# Radiative limit of detector dark current with photon recycling

A photodiode whose carriers recombine by emitting photons has a saturation current fixed by the light it exchanges with its surroundings. This page derives that current from detailed balance:

$$J_0=q\int_0^\infty a(E)\,\phi(E)\,dE,\qquad \phi(E)=\frac{2\pi E^2}{h^3c^2}\,e^{-E/kT}.$$

Here $a(E)$ is the absorptance averaged over the hemisphere in front of the diode, and $\phi(E)$ is the blackbody photon flux per unit area and energy at the detector temperature $T$. For an absorber that takes up every photon above the gap $E_g$ and none below it, the integral gives

$$J_0=q\,\frac{2\pi kT\,E_g^2}{h^3c^2}\,(1+2x+2x^2)\,e^{-1/x},\qquad x=\frac{kT}{E_g}.$$

The thickness $t$ does not appear. A second derivation follows the photons inside the absorber. It gives the same current and shows why $J_0$ lies below the volume estimate $qBn_i^2t$, which counts every emitted photon as a lost carrier pair.

## Premises and conventions

1. **Geometry.** The absorber is a plane slab, $0<z<t$. Its front face, $z=0$, looks into a vacuum half-space. A lossless mirror covers the rear face, $z=t$. No light leaves through the side edges.
2. **Temperature.** The diode has the uniform temperature $T$. In the dark, black surroundings at the same $T$ fill the whole hemisphere in front of it.
3. **Carrier pairs.** Each absorbed photon creates one electron–hole pair, and each recombining pair emits one photon. There is no other generation, recombination or optical loss.
4. **Bias.** The carriers are nondegenerate. Their quasi-Fermi levels are separated by $qV$ everywhere in the absorber, where $V$ is the terminal voltage. Apart from optical generation and recombination, pairs enter and leave through the terminal current alone.
5. **Optics.** The refractive index $n>1$ is constant. The front face transmits every ray that can leave the slab by Snell's law, without reflection, and the same holds for incoming rays. All other internal rays are totally reflected.
6. **Photon energies.** For all photons that matter, $E\ge E_g$ and $E-qV\gg kT$.

The current density $J$ is positive in the forward direction. The symbol $h$ is Planck's constant, not the reduced one. The absorption coefficient is $\alpha(E)$, and $\mu$ is the cosine of the angle between a ray and the surface normal.

## Step 1: the equilibrium photon flux

Photons have two polarisations, so their states have the density $2/h^3$ in phase space. In a medium of index $n$ a photon of energy $E$ has momentum $p=nE/c$. A momentum element is therefore

$$p^2\,dp\,d\Omega=\frac{n^3E^2}{c^3}\,dE\,d\Omega .$$

Each state holds $1/(e^{E/kT}-1)$ photons in equilibrium. By premise 6 this is replaced by $e^{-E/kT}$. Multiplying the density of photons by their speed $c/n$ gives the photon radiance, the flux per unit area normal to the ray, solid angle and energy:

$$L_n(E)=\frac{2n^2E^2}{h^3c^2}\,e^{-E/kT}.$$

In vacuum $n=1$. A plane surface receives the projected part $\mu L_1$ from each direction, so its total flux per unit energy is

$$\phi(E)=L_1\,2\pi\int_0^1\mu\,d\mu=\pi L_1=\frac{2\pi E^2}{h^3c^2}\,e^{-E/kT}.$$

The error of the replacement can be bounded. With $u=E/kT$,

$$\frac{1}{e^u-1}=\frac{e^{-u}}{1-e^{-u}} .$$

For $E\ge E_g$ we have $u\ge 1/x$, so the Planck occupation lies between $e^{-u}$ and $e^{-u}/(1-e^{-1/x})$. An integral over energies above the gap obeys the same bounds.

## Step 2: what the diode absorbs

Let $a(E,\mu)$ be the fraction of photons absorbed when they arrive from the external direction $\mu$. Weighting each direction by its share of the flux defines the hemispherical absorptance

$$a(E)=2\int_0^1 a(E,\mu)\,\mu\,d\mu .$$

The factor 2 makes $a(E)=1$ when every direction has $a(E,\mu)=1$. The surroundings thus generate pairs at the rate per unit area

$$G_{\rm amb}=\int_0^\infty a(E)\,\phi(E)\,dE .$$

This rate does not depend on the bias, because $\alpha$ does not. Absorption at energy $E$ depends on the difference between the electron occupations of the lower and upper states, and for nondegenerate carriers this difference is taken as 1.

## Step 3: what the diode emits

At $V=0$ the diode and its surroundings are in equilibrium. Detailed balance then requires that the flux of photons emitted by the diode and escaping through the front face equals the absorbed flux in every energy interval. The escaping flux per unit energy at zero bias is $a(E)\phi(E)$.

Now apply a voltage. An emission event takes an electron from an upper state at energy $E_2$ to an empty lower state at $E_1$, with $E_2-E_1=E$. For nondegenerate carriers with quasi-Fermi levels $F_n$ and $F_p$, the product of the two occupation factors is

$$e^{-(E_2-F_n)/kT}\,e^{-(F_p-E_1)/kT}=e^{-E/kT}\,e^{(F_n-F_p)/kT}=e^{-E/kT}\,e^{qV/kT}.$$

Every emission rate is thus multiplied by the same factor $e^{qV/kT}$, whatever the photon energy and the position in the slab. The chance that an emitted photon escapes depends on $\alpha$, $n$ and the geometry, none of which changes with $V$. The escaping flux is therefore

$$\Phi_{\rm out}(V)=e^{qV/kT}\int_0^\infty a(E)\,\phi(E)\,dE .$$

## Step 4: the current

Let $R$ be the radiative recombination rate per unit area, summed through the slab, and let $G_{\rm re}$ be the generation rate by reabsorption of the diode's own photons. In steady state the terminal current supplies whatever the optical processes remove:

$$\frac{J}{q}=R-G_{\rm re}-G_{\rm amb}.$$

An internally emitted photon has two possible fates, reabsorption or escape through the front. Hence $R-G_{\rm re}=\Phi_{\rm out}$. This is where photon recycling enters: a reabsorbed photon returns the pair that made it and costs no current. Inserting the two fluxes gives

$$J(V)=J_0\left(e^{qV/kT}-1\right),\qquad J_0=q\int_0^\infty a(E)\,\phi(E)\,dE .$$

Under reverse bias with $-qV\gg kT$ the exponential vanishes and $J\to-J_0$. The diode then emits nothing, and its dark current is the collected thermal radiation of the surroundings.

The slope at zero bias gives the resistance–area product

$$R_0A=\left(\frac{dJ}{dV}\right)^{-1}_{V=0}=\frac{kT}{qJ_0}.$$

If the surroundings have another temperature, $G_{\rm amb}$ changes but $\Phi_{\rm out}(V)$ does not. With surroundings that send no photons above the gap, the reverse current tends to zero, while the slope at $V=0$ is still $qJ_0/kT$. The identification of the reverse dark current with $J_0$ therefore rests on premise 2.

## Step 5: the step edge

Let $a(E)=1$ for $E\ge E_g$ and $a(E)=0$ below. Two integrations by parts give

$$\int_{E_g}^\infty E^2e^{-E/kT}\,dE=kT\left(E_g^2+2E_gkT+2(kT)^2\right)e^{-E_g/kT}.$$

The first integration produces $kT\,E_g^2e^{-E_g/kT}$ and leaves $2kT\int E\,e^{-E/kT}dE$. The second produces the other two terms. Factoring out $E_g^2$ and setting $x=kT/E_g$,

$$J_{\rm step}=q\,\frac{2\pi kT\,E_g^2}{h^3c^2}\,(1+2x+2x^2)\,e^{-1/x}.$$

Since no absorptance can exceed 1, $J_{\rm step}$ is also the largest $J_0$ that a diode with this gap can have under the premises, if it does not absorb below $E_g$.

## Step 6: the volume estimate

The volume rate of radiative recombination is written $Bn_en_h$, with electron density $n_e$, hole density $n_h$ and radiative coefficient $B$. In equilibrium $n_en_h=n_i^2$, where $n_i$ is the intrinsic density.

To find $Bn_i^2$, apply detailed balance inside the material. The equilibrium radiation there has radiance $L_n$ in all directions, and a unit volume absorbs $\alpha L_n$ per unit solid angle and energy. It must emit the same amount. Integrating over the full solid angle $4\pi$ and using $L_n=n^2\phi/\pi$,

$$Bn_i^2=\int_0^\infty 4\pi\,\alpha(E)L_n(E)\,dE=\int_0^\infty 4n^2\alpha(E)\,\phi(E)\,dE .$$

This is the van Roosbroeck–Shockley relation in the Boltzmann limit. If every emitted photon were lost, the saturation current would be

$$J_{\rm vol}=qBn_i^2t=q\int_0^\infty 4n^2\alpha t\,\phi\,dE ,$$

which grows in proportion to the thickness.

## Step 7: following the photons out of the slab

Next, count the photons that do escape at $V=0$. A ray inside the slab can leave if its angle to the normal is below the critical angle, whose sine is $1/n$. In terms of the cosine the condition is

$$\mu>\mu_c=\sqrt{1-1/n^2}.$$

Rays outside this cone are reflected at both faces until they are absorbed, so they return all their pairs.

Take a ray inside the cone, emitted at depth $z$. If it starts towards the front, it travels $z/\mu$ before it leaves. If it starts towards the rear, the mirror turns it round and it travels $(2t-z)/\mu$. The emission per unit volume, solid angle and energy is $\alpha L_n$, so the layers together send out, per unit solid angle,

$$\alpha L_n\int_0^t\left[e^{-\alpha z/\mu}+e^{-\alpha(2t-z)/\mu}\right]dz=L_n\,\mu\left(1-e^{-2\alpha t/\mu}\right).$$

Integrating over the cone with $d\Omega=2\pi\,d\mu$, and again using $L_n=n^2\phi/\pi$, gives an escaping flux of $a_{\rm slab}\,\phi$ per unit energy, with

$$a_{\rm slab}=2n^2\int_{\mu_c}^1\mu\left(1-e^{-2\alpha t/\mu}\right)d\mu .$$

It remains to show that $a_{\rm slab}$ is the absorptance for light from outside. An incoming ray with external cosine $\mu_e$ is refracted to an internal cosine $\mu$. Snell's law reads $1-\mu_e^2=n^2(1-\mu^2)$, and its differential is

$$\mu_e\,d\mu_e=n^2\mu\,d\mu .$$

The ray crosses the slab twice, so the absorbed fraction is $1-e^{-2\alpha t/\mu}$. As $\mu_e$ runs from 0 to 1, $\mu$ runs from $\mu_c$ to 1. The definition in Step 2 therefore becomes

$$2\int_0^1\left(1-e^{-2\alpha t/\mu}\right)\mu_e\,d\mu_e=2n^2\int_{\mu_c}^1\left(1-e^{-2\alpha t/\mu}\right)\mu\,d\mu=a_{\rm slab}.$$

The photon count inside the slab and the detailed-balance argument agree. The formula $J_0=q\int a\phi\,dE$ thus already contains all recycling, and no further correction factor belongs in it.

## Step 8: thickness and the two estimates

**The thick limit.** Since $\mu\le1$, the exponential in $a_{\rm slab}$ is at most $e^{-2\alpha t}$. Also $2n^2\int_{\mu_c}^1\mu\,d\mu=n^2(1-\mu_c^2)=1$. Together these give

$$1-e^{-2\alpha t}\le a_{\rm slab}\le1 .$$

When $\alpha t\gg1$ above the gap and $\alpha=0$ below it, the absorptance becomes the step of Step 5. Added thickness then adds emitted photons and reabsorbed photons in equal numbers, and $J_0$ stays at $J_{\rm step}$.

**The comparison.** For any $y>0$, $1-e^{-y}<y$. Applied with $y=2\alpha t/\mu$, this gives

$$a_{\rm slab}<2n^2\int_{\mu_c}^1 2\alpha t\,d\mu=4n^2\alpha t\,(1-\mu_c).$$

Multiplying by $q\phi$ and integrating over energy,

$$J_0<(1-\mu_c)\,qBn_i^2t .$$

The slab's radiative current is thus below the volume estimate at every thickness, for any spectrum $\alpha(E)$. In the thin limit $1-e^{-y}\to y$, and the ratio $J_0/J_{\rm vol}$ approaches $1-\mu_c$. This is the share of emission directions that lie in the escape cone, with the mirror joining the forward and backward cones.

**Constant absorption above the gap.** If $\alpha$ has one value for all $E\ge E_g$ and is zero below, both currents are multiples of $J_{\rm step}$:

$$J_0=a_{\rm slab}J_{\rm step},\qquad J_{\rm vol}=4n^2\alpha t\,J_{\rm step}.$$

Their ratio is the mean probability that an emitted photon escapes:

$$P=\frac{J_0}{qBn_i^2t}=\frac{a_{\rm slab}}{4n^2\alpha t}.$$

In the thick limit $P\to1/(4n^2\alpha t)$. The net radiative loss rate is that of a material with the coefficient $PB$ in place of $B$. The factor $1/t$ in $P$ cancels the factor $t$ in the volume estimate, which is how the thickness drops out.

## Why this is a lower limit

Suppose a nonradiative process is added, with the net recombination rate $C(n_en_h-n_i^2)$ per unit volume and $C>0$, while $a(E)$ stays the same. Since $n_en_h=n_i^2e^{qV/kT}$, it adds the current

$$J_{\rm nr}=q\,C\,n_i^2\,t\left(e^{qV/kT}-1\right).$$

This has the same sign as the radiative current at every bias. The saturation current rises from $J_0$ to $J_0+qCn_i^2t$. For a given absorptance and temperature, $J_0$ is therefore the floor that remains when $C=0$.

## Numerical illustration: an In$_{0.53}$Ga$_{0.47}$As diode at 293 K

The calculation treats a model of a lattice-matched diode of this composition. Its gap is an assumed $E_g=$ 0.74 eV, its refractive index an assumed $n=$ 3.5, and its absorption coefficient above the gap an assumed constant $\alpha=$ 10⁴ cm⁻¹. The results belong to this model.

**Thermal factors.** The thermal energy is $kT=$ 25.2 meV, so $x=$ 0.0341. The polynomial $1+2x+2x^2$ equals 1.07, and the exponential $e^{-1/x}$ equals 1.87 × 10⁻¹³. By Step 1, the exponential also sets the relative error of the Boltzmann replacement, at most $e^{-1/x}/(1-e^{-1/x})$.

**Step-edge current.** The formula of Step 5 gives

$J_{\rm step}=$ 4.38 × 10⁻¹¹ A cm⁻².

The corresponding zero-bias product is $R_0A=kT/(qJ_{\rm step})=$ 5.76 × 10⁸ Ω cm². A pixel with an area of 2 × 10⁻⁶ cm² collects 547 electrons per second from surroundings at the detector temperature.

**Finite thickness.** The slab formulas of Steps 7 and 8 give the following values, with both current densities in A cm⁻².

| $t$ (nm) | $\alpha t$ | $a_{\rm slab}$ | $J_0$ | $qBn_i^2t$ | $P$ |
|---|---|---|---|---|---|
| 1000 | 1.00 | 0.870 | 3.81 × 10⁻¹¹ | 2.15 × 10⁻⁹ | 0.0178 |
| 3000 | 3.00 | 0.998 | 4.37 × 10⁻¹¹ | 6.44 × 10⁻⁹ | 0.00679 |
| 10000 | 10.0 | 1.00 | 4.38 × 10⁻¹¹ | 2.15 × 10⁻⁸ | 0.00204 |

From the first row to the last, the volume estimate grows by a factor of 10.0, while the radiative current with recycling grows by a factor of 1.15. The escape probability stays below its thin-slab limit $1-\mu_c=$ 0.0417 in all three rows. For the 3000 nm absorber, leaving out recycling would overstate the radiative dark current by a factor of 147.

How does the radiative dark current depend on thickness, with and without recycling? The plot shows $J_0$ and the volume estimate against $t$ for the model diode, with $T=$ 293 K, $E_g=$ 0.74 eV, $n=$ 3.5 and $\alpha=$ 10⁴ cm⁻¹ held fixed. With recycling, the current follows $(1-\mu_c)\,qBn_i^2t$ in thin slabs and levels off at $J_{\rm step}$ in thick ones, while the volume estimate keeps rising in proportion to $t$.

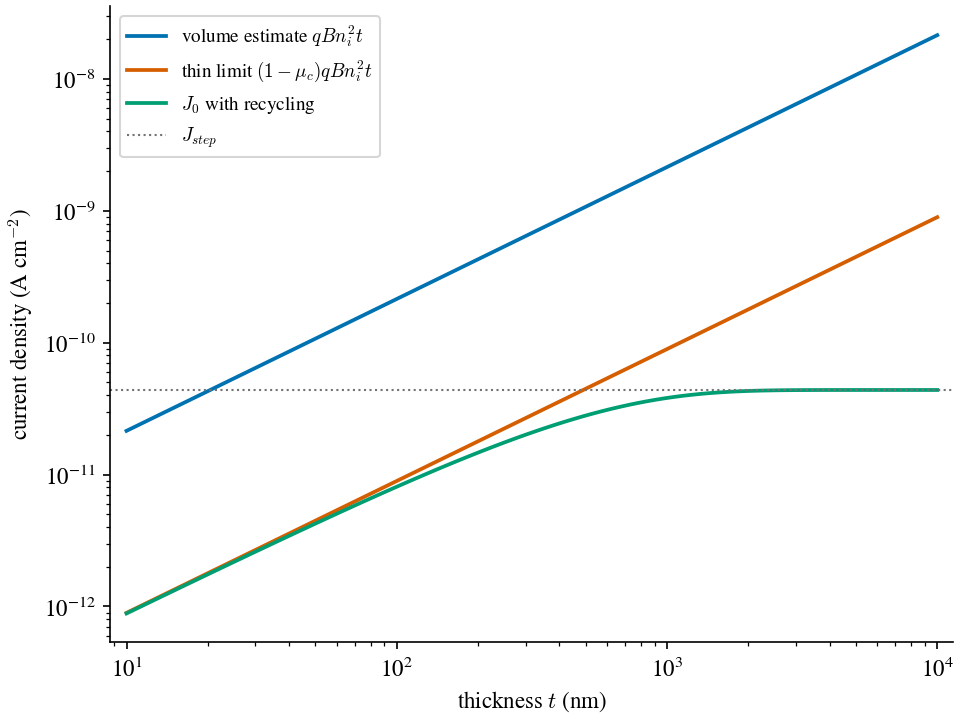

